GROWTH-PARAMETER LIMITS FOR CUBIC AND OCTAHEDRAL DIAMOND

The line under comment: A crystal grows from a point and shows no facets other than {100} and {111}. Its growth parameter α = √3 v₁₀₀/v₁₁₁ then fixes the steady shape: a cube for α ≤ 1, a cubo-octahedron for 1 < α < 3, an octahedron for α ≥ 3.

[1] On "v₁₀₀" and "v₁₁₁"
These are normal speeds: the distance that a facet plane advances along its own outward normal, per unit time. Both are positive and constant, and all facets of one family share one speed. The axes x, y, z lie along the cube axes, with the origin at the centre of the crystal. The six {100} normals are (±1, 0, 0), (0, ±1, 0) and (0, 0, ±1). The eight {111} normals are (±1, ±1, ±1)/√3, with every choice of signs.

[2] On "steady shape"
The shape is steady when all lengths of the crystal grow in proportion to the time t. Angles and ratios of lengths then stay fixed while the size increases.

[3] On "cubo-octahedron"
The word covers every shape of cubic symmetry that shows both families with nonzero area. The proportions change with α inside the interval, as comment [9] shows.

[4] On the running case
A model diamond crystal in a low-methane plasma has v₁₁₁ = 2v₁₀₀ as its given condition. Its growth parameter is α = √3/2 = 0.866. Where absolute times are wanted, the speed v₁₀₀ = 0.5 nm/s is assumed, so that v₁₁₁ = 1 nm/s.

FIRST DERIVATION: THE REGION THAT ALL PLANES HAVE PASSED

[5] On "grown from a point": what this says about the planes
At t = 0 all fourteen facet planes pass through the origin. At time t the plane with unit normal n and speed v has the equation n·r = vt. The growth rule of this derivation is that a point r is solid at time t exactly when no plane still has to reach it, that is, when n·r ≤ vt for all fourteen planes. A plane that touches the resulting body in an area is a visible facet. A plane that touches it in a point, or misses it, belongs to a facet that is absent.

The rule also applies to planes that are not visible. It says that a corner cannot run ahead of a {111} plane, even if the corner is at present formed by {100} facets alone. This is how a slow family cuts its way into the shape.

[6] On the step from fourteen conditions to two
The six {100} conditions say that |x|, |y| and |z| are each at most v₁₀₀t. The eight {111} conditions read

±x ± y ± z ≤ √3 v₁₁₁t

for every choice of signs. For a given point, the largest of the eight left-hand sides is the one in which each term is made nonnegative, and it equals |x| + |y| + |z|. The eight conditions therefore hold together exactly when

|x| + |y| + |z| ≤ √3 v₁₁₁t.

The first set of conditions describes a cube of half-edge v₁₀₀t. The second describes an octahedron whose tips lie at the distance √3 v₁₁₁t from the centre. The crystal is their common part.

[7] On the way α enters
Measure lengths in units of v₁₀₀t and write X = |x|/(v₁₀₀t), with Y and Z defined likewise. The definition of α gives v₁₁₁/v₁₀₀ = √3/α, so √3 v₁₁₁/v₁₀₀ = 3/α. Call this number s. The crystal is now given by

0 ≤ X, Y, Z ≤ 1 and X + Y + Z ≤ s, with s = 3/α.

Time has dropped out, which proves that the shape is steady. The two speeds enter through s alone, which proves that α fixes the shape. By the mirror symmetry of the crystal it is enough to study this one octant.

[8] On the limits 1 and 3
Take the {111} facet first. Over the unit cube the sum X + Y + Z runs from 0 to 3, and it reaches 3 at the single corner (1, 1, 1).

If s > 3, the plane X + Y + Z = s misses the cube. If s = 3, it touches the corner. In both cases it removes no volume, and the crystal is the full cube. The condition s ≥ 3 is the same as α ≤ 1.

If s < 3, the corner lies beyond the plane and is cut off. Since s is positive, the plane passes through the interior of the cube, and a {111} facet of nonzero area appears.

Take the {100} facet next. On the face X = 1 the remaining condition is Y + Z ≤ s − 1, with Y and Z between 0 and 1. This region has nonzero area exactly when s > 1. At s = 1 it is the single point Y = Z = 0, and for s < 1 it is empty.

If s ≤ 1, the condition X + Y + Z ≤ s by itself keeps X, Y and Z at or below 1. The cube then removes nothing, and the crystal is the full octahedron. The condition s ≤ 1 is the same as α ≥ 3.

For 1 < s < 3, that is for 1 < α < 3, both families have nonzero area. The three cases cover all positive α, and the result is proved.

[9] On what happens between the limits
The interval 1 < α < 3 contains a change in the way the facets meet.

For 2 < s < 3, which is 1 < α < 3/2, the corner cuts are separate triangles. In units of v₁₀₀t the vertices are (±1, ±1, ±(s − 2)) and their permutations. Two {100} facets still share an edge, of length 2(s − 2).

At s = 2, which is α = 3/2, these edges shrink to points. The vertices are (±1, ±1, 0) and permutations, and neighbouring triangles touch at their tips.

For 1 < s < 2, which is 3/2 < α < 3, the vertices are (±1, ±(s − 1), 0) and permutations. The {111} facets are hexagons with two kinds of edge. Edges shared with a {100} facet have length √2(s − 1), and edges shared with another {111} facet have length √2(2 − s). They are equal at s = 3/2, so the hexagons are regular at α = 2.

[10] On the areas, as a check of the limits
In units of (v₁₀₀t)², one {100} facet has the area

A₁₀₀ = 4 − 2(3 − s)² for 2 ≤ s ≤ 3,
A₁₀₀ = 2(s − 1)² for 1 ≤ s ≤ 2.

The first line is the full square of area 4 less four corner triangles of area (3 − s)²/2 each. The second is a square with half-diagonal s − 1.

For the {111} facets, start from the volume of one octant in units of (v₁₀₀t)³:

V₈ = 1 − (3 − s)³/6 for 2 ≤ s ≤ 3,
V₈ = [s³ − 3(s − 1)³]/6 for 1 ≤ s ≤ 2.

In the first line a corner tetrahedron with three perpendicular edges of length 3 − s is removed from the cube. In the second, three tetrahedra with perpendicular edges s − 1 are removed from a larger one with perpendicular edges s.

When s rises by ds, the {111} plane moves outward by ds/√3, so dV₈ = A₁₁₁ ds/√3. Differentiation gives

A₁₁₁ = √3(3 − s)²/2 for 2 ≤ s ≤ 3,
A₁₁₁ = √3(6s − 2s² − 3)/2 for 1 ≤ s ≤ 2.

A₁₁₁ goes to zero at s = 3, which is α = 1, and A₁₀₀ goes to zero at s = 1, which is α = 3. Both vanish as the square of the distance from the limit. Near a limit the lengths of the small facet are proportional to that distance, and its area to the square.

[11] On how much crystal each family has built
In steady growth a straight ray from the origin meets the same facet at all times. Each facet has therefore built the pyramid that stands on it with its tip at the origin. The {111} pyramids have height s/√3 in units of v₁₀₀t, and their share of the whole volume is f = s A₁₁₁/(3√3 V₈). Insertion of the expressions above gives

f = s(3 − s)²/[6 − (3 − s)³] for 2 ≤ s ≤ 3,
f = s(6s − 2s² − 3)/[s³ − 3(s − 1)³] for 1 ≤ s ≤ 2.

The share is 0 at α = 1, 0.400 at α = 3/2, 0.750 at α = 2 and 1 at α = 3. If the two families take up a dopant at different rates, f is the volume fraction that carries the {111} doping level.

The share f built by the {111} facets is compared with the share 1 − f built by the {100} facets, both plotted against α for steady growth from a point. The two are equal at α = 1.60, and beyond this value the {111} facets have built the larger part. Each share leaves zero with a flat start at its limit, α = 1 for {111} and α = 3 for {100}, so a family that is only just visible has built very little of the crystal.

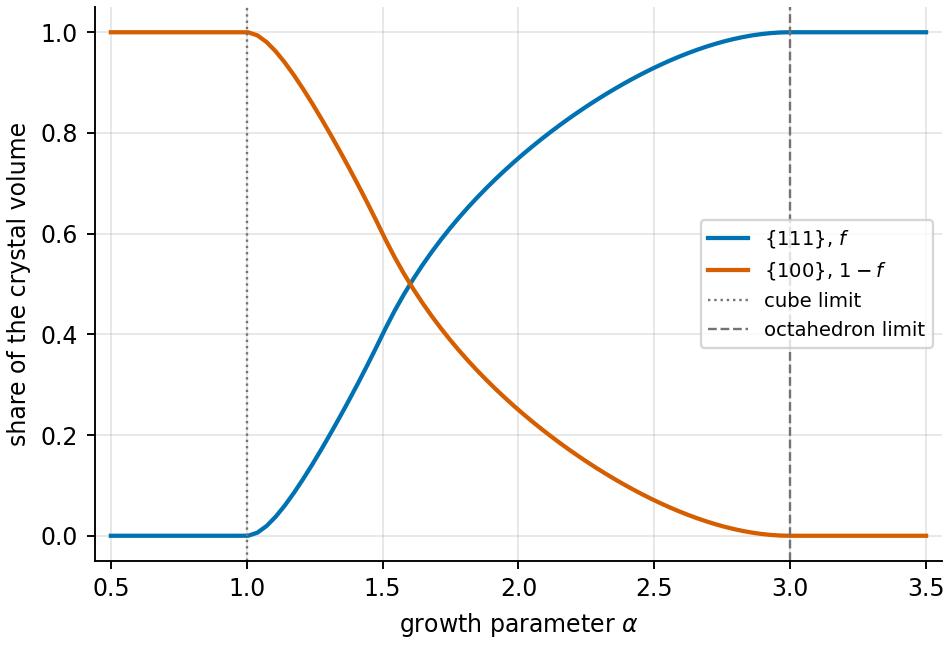

[12] On the running case
With v₁₁₁ = 2v₁₀₀ the number s is 2√3 = 3.46, which exceeds 3. The steady shape is a cube, and f = 0. The cube corner moves away from the centre at √3 v₁₀₀, while the {111} plane moves at 2v₁₀₀. With the assumed v₁₀₀ the plane draws ahead of the corner by 0.134 nm each second. At fixed v₁₀₀, the speed v₁₁₁ would have to fall by more than the fraction 1 − √3/2, or 13.4 %, before {111} facets could appear.

SECOND DERIVATION: THE MOTION OF THE EDGES

[13] On the plan
This derivation starts from a small seed of cubic symmetry that shows both families. It follows the size of each facet in time, and lets the seed shrink to a point at the end. The growth rule of comment [5] is not used.

[14] On the speed of an edge
Let facets i and j meet at an edge, and let θ be the angle between their outward normals nᵢ and nⱼ. Let m be the unit vector that lies in facet i, is perpendicular to the edge and points outward across it. Then

nⱼ = cos θ nᵢ + sin θ m.

The velocity u of the edge, taken perpendicular to the edge itself, must keep it on both moving planes: u·nᵢ = vᵢ and u·nⱼ = vⱼ. The first condition gives u = vᵢnᵢ + wm, where w is the speed of the edge within facet i. The second gives vᵢ cos θ + w sin θ = vⱼ, so

w = (vⱼ − vᵢ cos θ)/sin θ.

Since sin θ is positive, the edge moves outward and widens the facet if vⱼ > vᵢ cos θ, and it moves inward and narrows the facet if vⱼ < vᵢ cos θ.

[15] On the measure of facet size
By symmetry the centre of each facet lies on the axis through the crystal centre along the facet normal, and it moves along that normal. Let ρ₁₁₁ be the distance, within a {111} facet, from its centre to the edge line shared with a neighbouring {100} facet. Let ρ₁₀₀ be the distance, within a {100} facet, from its centre to the edge line shared with a neighbouring {111} facet. Since the facet centres have no motion within the facets, the rates of change of ρ₁₁₁ and ρ₁₀₀ are the edge speeds w.

[16] On why these two distances decide which facets exist
Let the {100} planes stand at distance a from the crystal centre and the {111} planes at distance g. The reasoning of comment [14], applied to positions instead of speeds, gives ρ = (dⱼ − dᵢ cos θ)/sin θ, where dᵢ and dⱼ are the distances of the two planes from the centre.

Two planes of the same family have equal distances d. Their edge line lies at d(1 − cos θ)/sin θ from the facet centre, which is positive. Planes of different families whose normals make an obtuse angle also give a positive distance. None of these planes can reach the facet centre.

A {111} facet is thus closed in by three {100} edge lines, which form a triangle with inradius ρ₁₁₁. The facet exists while ρ₁₁₁ > 0 and shrinks to a point as ρ₁₁₁ goes to zero. A {100} facet is closed in by four {111} edge lines, which form a square with inradius ρ₁₀₀. It exists while ρ₁₀₀ > 0.

The shared edge itself persists as long as both facets do. The midpoint of the edge between (100) and (111) is (a, b, b) with b = (√3g − a)/2. The condition ρ₁₀₀ > 0 means √3g > a, hence b > 0, and the midpoint lies inside the other {111} planes. The condition ρ₁₁₁ > 0 means √3a > g, hence b < a, and it lies inside the other {100} planes. The edge law may therefore be used as long as both families are visible.

[17] On the two growth rates
The normals (1, 0, 0) and (1, 1, 1)/√3 have cos θ = 1/√3, and therefore sin θ = √(2/3).

For the {111} facet, vᵢ = v₁₁₁ and vⱼ = v₁₀₀ = αv₁₁₁/√3. Then

dρ₁₁₁/dt = √(3/2)(v₁₀₀ − v₁₁₁/√3) = v₁₁₁(α − 1)/√2.

For the {100} facet the roles are exchanged:

dρ₁₀₀/dt = √(3/2)(v₁₁₁ − v₁₀₀/√3) = v₁₁₁(3 − α)/√6.

The limits 1 and 3 are the values of α at which one family stops widening.

[18] On 1 < α < 3
Both rates are positive. Neither family can vanish, and

ρ₁₁₁(t) = ρ₁₁₁(0) + v₁₁₁(α − 1)t/√2,
ρ₁₀₀(t) = ρ₁₀₀(0) + v₁₁₁(3 − α)t/√6.

Let the seed shrink to a point at fixed t. The starting values go to zero, and both sizes become proportional to t. The ratio of sizes is

ρ₁₁₁/ρ₁₀₀ = √3(α − 1)/(3 − α),

which depends on α alone. The steady shape is a cubo-octahedron. A finite seed approaches the same ratio as t grows, because the starting values stay fixed while the other terms increase without bound.

[19] On α < 1
Now ρ₁₁₁ decreases while ρ₁₀₀ increases. The {111} facets shrink to points at the time

t* = √2 ρ₁₁₁(0)/[v₁₁₁(1 − α)].

From then on the crystal is bounded by {100} planes alone, and it is a cube. To see whether {111} facets can return, cut each corner with a trial facet of small size ε. The same rate applies, and the trial facet is gone after the time √2 ε/[v₁₁₁(1 − α)], which goes to zero with ε. The cube therefore persists. As the seed shrinks to a point, t* goes to zero, and the crystal is a cube at every t > 0.

[20] On α = 1
The rate of ρ₁₁₁ is zero, so a {111} facet on the seed keeps its size while the cube around it grows. Its relative size tends to zero. For growth from a point its size is zero from the start. The limit α = 1 belongs to the cube.

[21] On α ≥ 3
For α > 3 the {100} facets shrink to points after the time √6 ρ₁₀₀(0)/[v₁₁₁(α − 3)], while the {111} facets widen. What remains is an octahedron. A small trial {100} facet at one of its tips shrinks by the same law. At α = 3 the size ρ₁₀₀ is constant, and it is zero for growth from a point. The limit α = 3 belongs to the octahedron. All positive α are now covered, and the result is proved a second time.

[22] On the agreement of the two derivations
In the first derivation the edge line on the face X = 1 is Y + Z = s − 1. Its distance from the facet centre is (s − 1)v₁₀₀t/√2. With s = 3/α and v₁₀₀ = αv₁₁₁/√3 this becomes v₁₁₁(3 − α)t/√6, the value of ρ₁₀₀ found from the edge speed.

[23] On the running case
Let the model seed have {111} facets on its corners with an assumed size ρ₁₁₁(0) = 200 nm. With α = 0.866 and the assumed v₁₀₀ they vanish after t* = 2110 s. In that time each {100} facet advances by

v₁₀₀t* = √(2/3) αρ₁₁₁(0)/(1 − α) = 1060 nm.

This thickness does not depend on the assumed speed, because the formula contains α and the starting size alone. It diverges as α approaches 1 from below: the closer the speed ratio is to the limit, the thicker the layer that must grow before the corners are sharp.

WHAT EACH ROUTE ASSUMES

[24] Shared premises
Both routes take v₁₀₀ and v₁₁₁ as positive, constant in time, uniform over each facet and equal within each family. Both admit no facets other than {100} and {111}. Both treat a single untwinned crystal that is free to grow in all directions.

[25] The first route
It assumes that all fourteen planes leave one point at one time. It also assumes the growth rule of comment [5], by which the solid is the region that every plane has passed, including planes that are not visible. It needs no knowledge of how facets meet, and it gives the complete shape with its areas and volumes.

[26] The second route
It replaces the growth rule by the motion of edges between visible facets. It assumes a seed of cubic symmetry that shows both families, and it obtains growth from a point as the limit of a vanishing seed. Trial facets enter as a test of whether a lost family can return. If such facets can form on a real corner or tip, the route also covers seeds that start as a perfect cube or octahedron: for 1 < α < 3 the missing family then widens from its first trial facet. In addition to the steady shape, this route gives the time and the layer thickness after which a vanishing family is gone.